\section*{From a pseudo-density to the (222) structure factor of silicon}

\textbf{Conventions.} I count electrons as positive density and define, per primitive cell,
\begin{equation}
F(\mathbf G)=\int_{\rm cell} n(\mathbf r)\,e^{i\mathbf G\cdot\mathbf r}\,d^3r .
\end{equation}
$\tilde n(\mathbf G)$ is the same integral over the pseudo-density. Spherical harmonics $Y_{LM}$ are real and normalised on the unit sphere. A partial wave is $\phi_i(r)Y_i(\hat{\mathbf r})$ with a real radial function $\phi_i$, and its smooth partner is $\tilde\phi_i(r)Y_i(\hat{\mathbf r})$. The nuclei are static, the core is frozen, and the augmentation spheres do not overlap.

\subsection*{Problem 1. The reconstructed structure factor}
Pseudo-states $\tilde\psi_n$ with occupations $f_n$ (spin and $k$-point weights included) give $\tilde n=\sum_n f_n|\tilde\psi_n|^2$, with no core or compensation charge in it. The projectors $\tilde p_i$ are dual to the smooth partial waves, which are complete for the $\tilde\psi_n$ inside each sphere. Express $F(\mathbf G)$ through these quantities.

\textbf{Solution.} Let $c_{ni}=\langle\tilde p_i|\tilde\psi_n\rangle$ at site $\mathbf R$. By completeness, inside the sphere
\begin{equation}
\tilde\psi_n=\sum_i c_{ni}\,\tilde\phi_iY_i,\qquad \psi_n=\sum_i c_{ni}\,\phi_iY_i .
\end{equation}
Outside the spheres $\psi_n=\tilde\psi_n$. I square, sum over states, and collect the coefficients in
\begin{equation}
\rho_{ij}=\mathrm{Re}\sum_n f_n\,c_{ni}^{*}c_{nj}.
\end{equation}
The real part suffices because the products of partial waves are real and symmetric in $i,j$. The valence density is then $\tilde n$ plus, at each site, the correction
\begin{equation}
D_{\mathbf R}(\mathbf r)=\sum_{ij}\rho_{ij}\,[\phi_i\phi_j-\tilde\phi_i\tilde\phi_j](r)\;Y_i(\hat{\mathbf r})Y_j(\hat{\mathbf r}),
\end{equation}
where $\mathbf r$ is measured from the nucleus. To transform it I insert
\begin{equation}
e^{i\mathbf G\cdot\mathbf r}=4\pi\sum_{LM}i^L j_L(Gr)\,Y_{LM}(\hat{\mathbf G})Y_{LM}(\hat{\mathbf r}).
\end{equation}
The angular integral is the Gaunt coefficient $C^{LM}_{ij}=\int Y_{LM}Y_iY_j\,d\Omega$, and the radial one is
\begin{equation}
I^{L}_{ij}(G)=\int_0^{r_c}[\phi_i\phi_j-\tilde\phi_i\tilde\phi_j]\,j_L(Gr)\,r^2dr .
\end{equation}
Moving the origin to the site supplies a phase. With the core form factor $f_{\rm core}$, the transform of the spherical core density, I obtain
\begin{equation}
F(\mathbf G)=\tilde n(\mathbf G)+\sum_{\mathbf R}e^{i\mathbf G\cdot\mathbf R}\Big[f_{\rm core}(G)+\sum_{ij}\rho_{ij}\sum_{LM}4\pi i^L Y_{LM}(\hat{\mathbf G})\,C^{LM}_{ij}\,I^L_{ij}(G)\Big].
\end{equation}
Here $\rho_{ij}$ belongs to the site $\mathbf R$.

\subsection*{Problem 2. The electron count at $\mathbf G=0$}
Show that $F(0)$ is the total number of electrons, and evaluate it for the two silicon atoms of the primitive cell.

\textbf{Solution.} At $G=0$ the Bessel functions reduce to $j_L(0)=\delta_{L0}$. Since $Y_{00}=1/\sqrt{4\pi}$, the Gaunt coefficient is $C^{00}_{ij}=\delta_{l_il_j}\delta_{m_im_j}/\sqrt{4\pi}$, and the prefactor $4\pi Y_{00}C^{00}_{ij}$ is 1 for equal angular indices. The site bracket becomes $f_{\rm core}(0)+\sum_{ij}\rho_{ij}q_{ij}$ with
\begin{equation}
q_{ij}=\delta_{l_il_j}\delta_{m_im_j}\int_0^{r_c}[\phi_i\phi_j-\tilde\phi_i\tilde\phi_j]\,r^2dr .
\end{equation}
The pseudo-states are normalised with the overlap operator,
\begin{equation}
\langle\tilde\psi_n|\,1+\sum_{\mathbf R,ij}|\tilde p_i\rangle q_{ij}\langle\tilde p_j|\,|\tilde\psi_n\rangle=1 .
\end{equation}
Multiplying by $f_n$ and summing gives
\begin{equation}
\tilde n(0)+\sum_{\mathbf R,ij}\rho_{ij}q_{ij}=\sum_n f_n=N_{\rm val}.
\end{equation}
Hence $F(0)=N_{\rm val}+N_{\rm core}$. With 4 valence and 10 core electrons per silicon atom, $F(0)=8+20=28$. The pseudo-density by itself misses both the core and the augmentation charge $\sum\rho_{ij}q_{ij}$.

\subsection*{Problem 3. What cancels at (222)}
Put the origin at a bond centre of the diamond structure, so that atom A sits at $\boldsymbol\tau=\frac a8(1,1,1)$ and atom B at $-\boldsymbol\tau$. Find which site terms survive at $\mathbf G=\frac{2\pi}{a}(2,2,2)$, and what the reflection measures in the full density.

\textbf{Solution.} The phase at atom A is
\begin{equation}
\theta=\mathbf G\cdot\boldsymbol\tau=2\pi\cdot\tfrac{6}{8}=\tfrac{3\pi}{2}.
\end{equation}
Inversion through the bond centre exchanges the atoms, so $D_B(\mathbf r)=D_A(-\mathbf r)$. The component of order $L$ therefore acquires the factor $(-1)^L$ on going from A to B, and the two sites add with the weight
\begin{equation}
S_L=e^{i\theta}+(-1)^Le^{-i\theta}=
\begin{cases}2\cos\theta=0,& L\ \text{even},\\ 2i\sin\theta=-2i,& L\ \text{odd}.\end{cases}
\end{equation}
The core and all even-$L$ augmentation terms vanish. The pseudo-density term does not belong to this site sum, so it stays:
\begin{equation}
F(222)=\tilde n(222)-2i\,A_{\rm odd},
\end{equation}
where $A_{\rm odd}$ is the odd-$L$ part of the augmentation sum at atom A, without its phase.

For the full density I assign every point of space to its nearest nucleus. This gives site densities $\nu_A$ and $\nu_B(\mathbf r)=\nu_A(-\mathbf r)$ that add up to $n$. Then
\begin{equation}
F(222)=2\int\nu_A(\mathbf r)\cos(\theta+\mathbf G\cdot\mathbf r)\,d^3r=2\int\nu_A(\mathbf r)\sin(\mathbf G\cdot\mathbf r)\,d^3r .
\end{equation}
The reflection thus measures the odd part of the complete site density. That odd part is shared between $\tilde n$ and the augmentation, so the augmentation sum alone is not the answer.

\subsection*{Problem 4. The first augmentation term that survives}
The site symmetry is $T_d$. Find the odd-$L$ augmentation term for (a) $s$ and $p$ partial waves and (b) one additional $d$ radial function together with one $p$ radial function.

\textbf{Solution.} (a) Products of $s$ and $p$ waves contain $L\le2$. The terms $L=0$ and $L=2$ cancel between the atoms. The twofold axes along $x$, $y$ and $z$ reverse two coordinates at a time, so no linear function is invariant and $L=1$ is absent. The whole site sum is zero, and
\begin{equation}
F(222)=\tilde n(222)\qquad(s,p\ \text{partial waves}).
\end{equation}

(b) The $s$--$d$ and $d$--$d$ products have even $L$. In the $p$--$d$ block the twofold axes leave the pairs $(x,yz)$, $(y,zx)$ and $(z,xy)$, and the threefold axis makes their matrix elements equal. I call the common value $\rho_{pd}$. The sum of the three products is proportional to $xyz/r^3$, hence to the $L=3$ harmonic
\begin{equation}
Y_{xyz}=\sqrt{\frac{105}{4\pi}}\,\frac{xyz}{r^3},\qquad \int Y_xY_{yz}Y_{xyz}\,d\Omega=\sqrt{\frac{3}{28\pi}} .
\end{equation}
For $\hat{\mathbf G}=(1,1,1)/\sqrt3$ the harmonic has the value $\sqrt{105/4\pi}/(3\sqrt3)$. Three pairs, each counted in both orders, give a factor 6:
\begin{equation}
A_{\rm odd}=6\rho_{pd}\,4\pi(-i)\,\frac{1}{3\sqrt3}\sqrt{\frac{105}{4\pi}}\sqrt{\frac{3}{28\pi}}\;I^3_{pd}=-2i\sqrt{15}\,\rho_{pd}\,I^3_{pd}.
\end{equation}
With the weight $-2i$ this becomes
\begin{equation}
F(222)=\tilde n(222)-4\sqrt{15}\,\rho_{pd}\,I^3_{pd}(G).
\end{equation}
The sign of $\rho_{pd}$ has a direct meaning. The bonds of atom A point along $(-1,-1,-1)$, $(-1,1,1)$, $(1,-1,1)$ and $(1,1,-1)$, where $xyz<0$. For a positive product $\tilde\phi_p\tilde\phi_d$, a negative $\rho_{pd}$ therefore raises the $L=3$ pseudo-density towards the bonds.

\subsection*{Problem 5. A radial integral in closed form}
Let $x=r/r_c$. Inside the sphere take the model waves
\begin{equation}
\tilde\phi_p=r_c^{-3/2}x,\quad \phi_p=r_c^{-3/2}x\,[1-b(1-x^2)^2],\quad \phi_d=\tilde\phi_d=r_c^{-3/2}x^2 .
\end{equation}
Evaluate $I^3_{pd}$.

\textbf{Solution.} The two $p$ waves agree in value and slope at $x=1$, as the reconstruction requires. For $b>1$ the all-electron wave has a node inside the sphere. With $g=Gr_c$,
\begin{equation}
I^3_{pd}=-b\int_0^1x^5(1-x^2)^2j_3(gx)\,dx .
\end{equation}
I integrate by parts with
\begin{equation}
\frac{d}{dx}\big[x^{l+2}j_{l+1}(gx)\big]=g\,x^{l+2}j_l(gx).
\end{equation}
The boundary terms vanish in the first two steps, and the third step is a direct integration:
\begin{equation}
\int_0^1x^5(1-x^2)^2j_3\,dx=\frac4g\int_0^1x^6(1-x^2)j_4\,dx=\frac{8}{g^2}\int_0^1x^7j_5\,dx=\frac{8\,j_6(g)}{g^3}.
\end{equation}
Therefore
\begin{equation}
I^3_{pd}=-\frac{8b\,j_6(g)}{g^3}.
\end{equation}

\subsection*{Problem 6. The forbidden reflection in numbers}
Apply the chain to a model of silicon. I assume a lattice parameter $a=5.4$~\AA, a sphere radius $r_c=1$~\AA, a node parameter $b=2$ and $\rho_{pd}=-0.1$. The model pseudo-density consists of identical spherical parts on the atoms plus a normalised Gaussian at each bond centre, with an assumed charge of $Q=0.4$ electrons and an assumed width $\sigma=0.5$~\AA\ (standard deviation along each axis). The quantities $Q$ and $\rho_{pd}$ are independent inputs here. Find $F(222)$.

\textbf{Solution.} Half the bond length is $\sqrt3a/8=1.17$~\AA, which exceeds $r_c$, so the spheres do not overlap. The reciprocal vector has the length
\begin{equation}
G=\frac{2\pi\sqrt{12}}{a}=4.03\ \text{\AA}^{-1},\qquad g=Gr_c=4.03.
\end{equation}
The spherical parts of $\tilde n$ cancel because $\cos\theta=0$. The four bond centres of the cell lie at $0$, $\frac a4(0,1,1)$, $\frac a4(1,0,1)$ and $\frac a4(1,1,0)$. Their phases $\mathbf G\cdot\mathbf r$ are 0 or $2\pi$, so the bond charges add:
\begin{equation}
\tilde n(222)=4Q\,e^{-G^2\sigma^2/2}=0.210.
\end{equation}
The radial integral is $I^3_{pd}=-0.00443$, and the augmentation gives
\begin{equation}
-4\sqrt{15}\,\rho_{pd}I^3_{pd}=-0.00686.
\end{equation}
The sum is
\begin{equation}
F(222)=0.203\ \text{electrons per primitive cell},
\end{equation}
or $0.812$ electrons per cubic cell, which holds four primitive cells.

The plot below compares the magnitudes of the two terms as the width $\sigma$ varies, with $a=5.4$~\AA, $r_c=1$~\AA, $b=2$, $\rho_{pd}=-0.1$ and $Q=0.4$ held fixed. The pseudo-density term falls steeply as the bond charge spreads, while the augmentation term stays constant. They meet at $\sigma=0.82$~\AA, where $F(222)$ vanishes because the two terms have opposite signs.

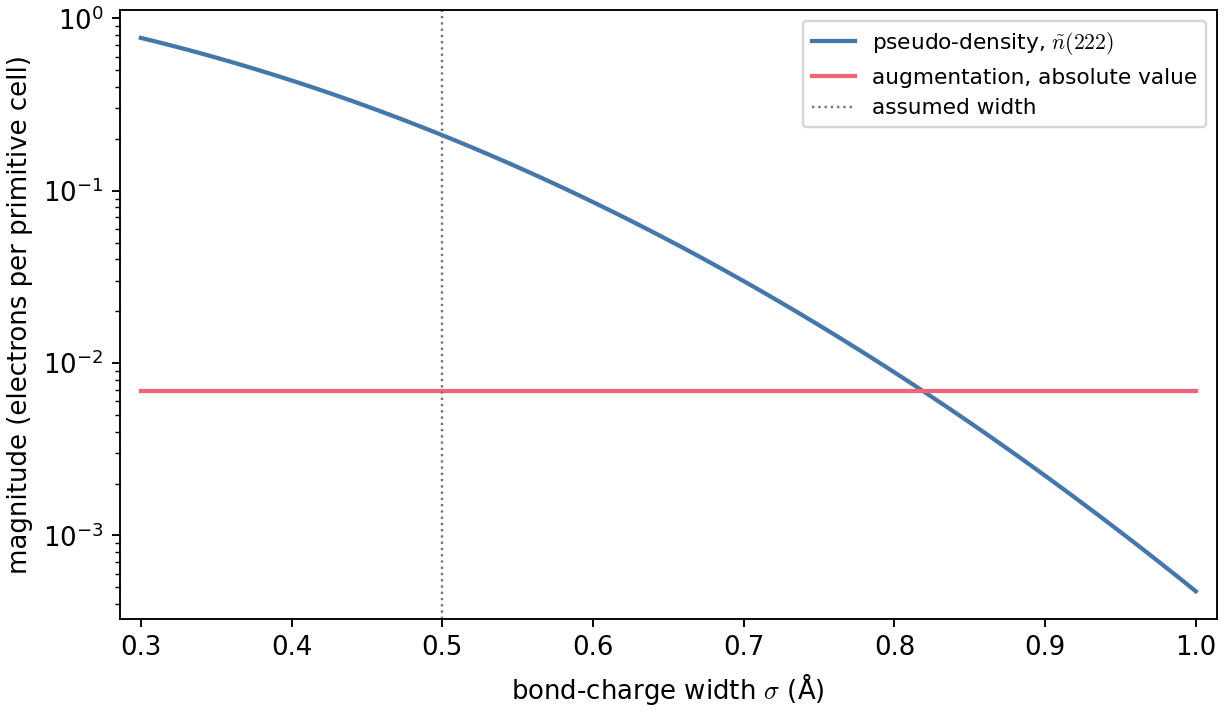

In this model the bond charge in $\tilde n$ supplies the larger term. The core reconstruction lowers it by $3.3$\,\%. With $s$ and $p$ partial waves alone and the same $\tilde n$, this correction would be zero by Problem 4(a). Both numbers follow from the assumed parameters and belong to the model. The cancellation of the core and of every even-$L$ site term follows from the diamond structure.